Ambipolar diffusivity of oxygen vacancies and electrons

RESULT

Let an oxide contain doubly positive oxygen vacancies of density c and electrons of density n, with diffusivities D_v and D_e. Under local neutrality and zero electric current the vacancy flux is J_v = −D ∂c/∂z, with

D = (n + 4c) D_e D_v / (n D_e + 4c D_v).   (1)

Without dopants n = 2c, and

D = 3 D_e D_v / (D_e + 2D_v),   (2)

which tends to 3D_v as D_e/D_v → ∞.

Premises: transport is isothermal and along z. Both species are dilute, ideal and nondegenerate, with constant diffusivities and mobilities given by the Nernst–Einstein relation. Holes, trapping and interior reactions are left out. Dopants are uniform, immobile and fully ionised. Fluxes count particles, q is the positive elementary charge, and E is the electric field.

DIMENSIONAL ANALYSIS

The five quantities D, D_v, D_e, c and n involve two dimensions, length and time, so three ratios remain. With r = D_e/D_v and s = n/c, equation (1) becomes

D/D_v = f(r, s) = r(s + 4)/(rs + 4).   (3)

Multiplying c and n by a common factor leaves D unchanged. In the undoped oxide s = 2 at every composition, so D is constant and ∂c/∂t = D ∂²c/∂z².

A composition wave of wavenumber k adds the ratio x = k²λ², where λ is the Debye length of both carriers:

λ² = ε k_B T / [q²(n + 4c)].   (4)

Here ε is the static permittivity. Equation (1) is the limit x → 0.

REGIMES AND CROSSOVERS

1. Diffusivity ratio r, at fixed s
Slow electrons, r → 0: f = [r(s + 4)/4] [1 − rs/4 + O(r²)].
Fast electrons, r → ∞: f = (1 + 4/s) [1 − 4/(rs) + O(1/r²)].
The leading forms cross at r = 4/s, where f is half its fast-electron plateau. For the undoped oxide the limits are D = (3/2)D_e and D = 3D_v, and the crossover is D_e = 2D_v.

2. Density ratio s, at fixed r
Few electrons, s → 0: f = r [1 − (r − 1)s/4 + O(s²)], so D → D_e.
Many electrons, s → ∞: f = 1 + 4(1 − 1/r)/s + O(1/s²), so D → D_v.
The scarcer carrier sets the diffusivity in both limits.
For r ≫ 1 there is a window 4/r ≪ s ≪ 4 in which f ≈ (4/s)[1 + s/4 − 4/(rs)]. Its edges are the crossovers: f = (r + 1)/2 at s = 4/r, and f = 2r/(r + 1) at s = 4.
For r ≪ 1 the window is 4 ≪ s ≪ 4/r, with f ≈ (rs/4)[1 + 4/s − rs/4].

With fast electrons (r > 1) D falls from D_e to D_v as s = n/c grows, whereas with slow electrons (r < 1) it rises from D_e to D_v. The curves show D/D_v from equation (3), each at a fixed r between 0.01 and 100, and the vertical line marks the undoped oxide, s = 2. At r = 1 the density ratio has no effect.

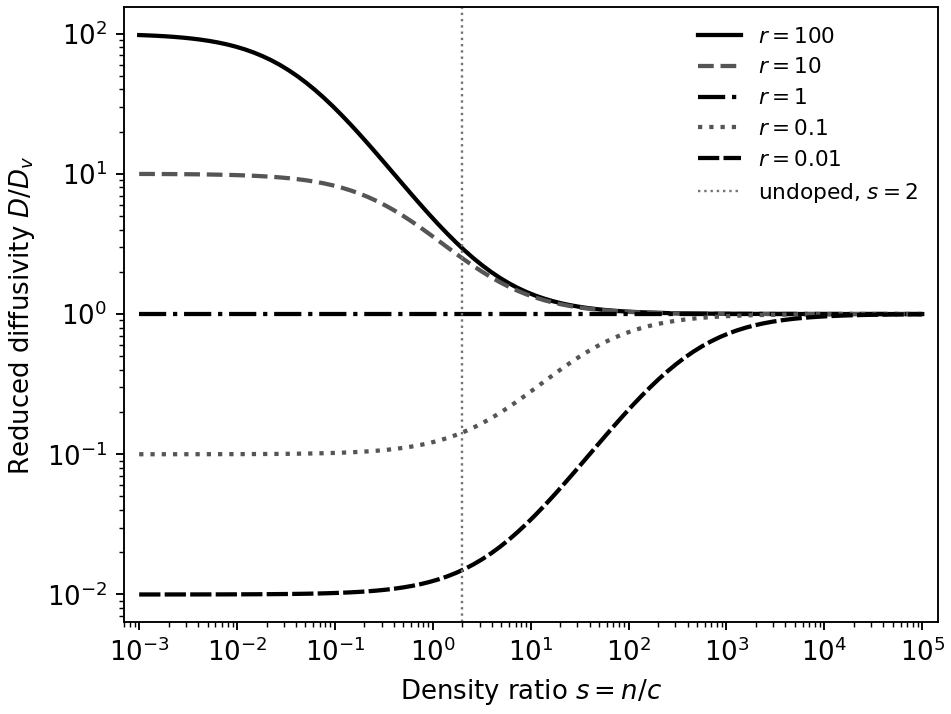

3. Weak doping
Let A be the net density of singly charged acceptors, negative for donors. Neutrality reads n + A = 2c, so s = 2 − A/c. To first order in A/c, equation (2) is multiplied by

1 + [(r − 1)/(3(r + 2))] A/c.   (5)

For r > 1 acceptors raise D and donors lower it.

4. Wavelength, undoped oxide
Let Γ be the slower decay rate of a small composition wave.
Long waves, x → 0: Γ/(Dk²) = 1 − 2x(r − 1)²/(r + 2)² + O(x²).
Short waves, x → ∞ with r > 1: Γ/(D_v k²) = 1 + 2/(3x) + O(1/x²).
Fast electrons, r → ∞ at fixed x: Γ/(D_v k²) = 3(1 + x)/(1 + 3x).
The last expression falls from 3 to 1 and passes the midpoint 2 at x = 1/3. Since x = k²λ², this crossover lies at k = 1/(√3 λ).

PROOF OF THE DIFFUSIVITY

Write u = qE/(k_B T). The fluxes are

J_v = −D_v ∂c/∂z + 2D_v c u,
J_e = −D_e ∂n/∂z − D_e n u.

Zero current requires 2J_v = J_e. Uniform dopants and neutrality give ∂n/∂z = 2 ∂c/∂z. Hence

u = −2(D_e − D_v)(∂c/∂z)/(nD_e + 4cD_v).

Substitution into J_v gives

J_v = −D_v (∂c/∂z) [1 + 4c(D_e − D_v)/(nD_e + 4cD_v)].

Combining the terms in the bracket gives equation (1). The second term is the ratio of drift to diffusion. For n = 2c it equals 2(r − 1)/(r + 2) and tends to 2 for fast electrons: drift then supplies two parts of the factor 3 and diffusion one.

The limits in r and s follow by expanding equation (3). Inserting s = 2 − A/c and differentiating at A = 0 gives equation (5).

PROOF OF THE WAVELENGTH CORRECTIONS

Now drop neutrality for the small deviations δc and δn about a uniform state with n = 2c. Poisson's equation is ε ∂E/∂z = q(2δc − δn). With equation (4), the linearised continuity equations for a wave of wavenumber k are

∂δc/∂t = −(D_v/λ²) [(x + 2/3)δc − δn/3],
∂δn/∂t = −(D_v/λ²) r [(x + 1/3)δn − 2δc/3].

In units of D_v/λ², the two decay rates have sum P and product Q:

P = (1 + r)x + (2 + r)/3,
Q = r x(1 + x).

The slower rate is g = [P − √(P² − 4Q)]/2, and Γ = gD_v/λ². For small x,

g = Q/P + Q²/P³ + O(x³).

Its linear term is 3rx/(r + 2), which reproduces equation (2) independently of the zero-current argument. Its quadratic term gives the long-wave correction.

For r → ∞ at fixed x, Q/P² vanishes as 1/r, so g → Q/P → 3x(1 + x)/(1 + 3x). For x → ∞ at fixed r > 1, the coupling shifts the vacancy rate x + 2/3 by O(1/x), which gives the short-wave form.

NUMBERS FOR UNDOPED REDUCED CeO2

Take CeO2−δ with δ = 10⁻⁴ at 1100 K, in a film of thickness L = 100 nm. The faces are sealed to both carriers and uncharged. The model uses assumed diffusivities D_v = 10⁻⁶ cm²/s and D_e = 5 × 10⁻⁴ cm²/s, so r = 500. The diffusivities and times below are therefore the model's.

The lattice constant is 5.411 Å (compiled value, Stimac 2024). The fluorite cell holds four formula units, so c = 4δ/a³ = 2.52 × 10¹⁸ cm⁻³ and n = 5.05 × 10¹⁸ cm⁻³.

The high-frequency dielectric constant is 5.31 (compiled value, “Toward a consistent prediction of defect chemistry”). The LO and TO wavenumbers are 595 and 272 cm⁻¹ (compiled values, SRNL-STI-2020-00011). For one undamped harmonic polar mode in a cubic crystal, the Lyddane–Sachs–Teller relation gives a static dielectric constant of 25.4. The model carries all these compiled values to 1100 K unchanged.

Diffusivity: D = 2.99 × 10⁻⁶ cm²/s, or 2.988 D_v. This is 0.398 % below the fast-electron limit.

Doping: the coefficient of A/c in equation (5) is 0.331. The crossover towards D_e lies at n/c = 0.00800, where D = 250.5 D_v. The crossover towards D_v lies at n/c = 4, where D = 1.996 D_v.

Relaxation: the longest composition wave in the film is cos(πz/L), so k = π/L. In the neutral limit it decays with τ = L²/(π²D) = 3.39 µs.

Neutrality: λ = 2.96 nm and x = 0.00867. The leading correction lowers the decay rate by 1.71 %; the full root g lowers it by 1.67 %.

Thickness crossover: in the fast-electron limit x = 1/3 corresponds to L× = √3 πλ = 16.1 nm. The chosen film is thicker than this. At fixed T and ε, L× scales as c^(−1/2), so a fourfold vacancy density halves it, while D stays the same.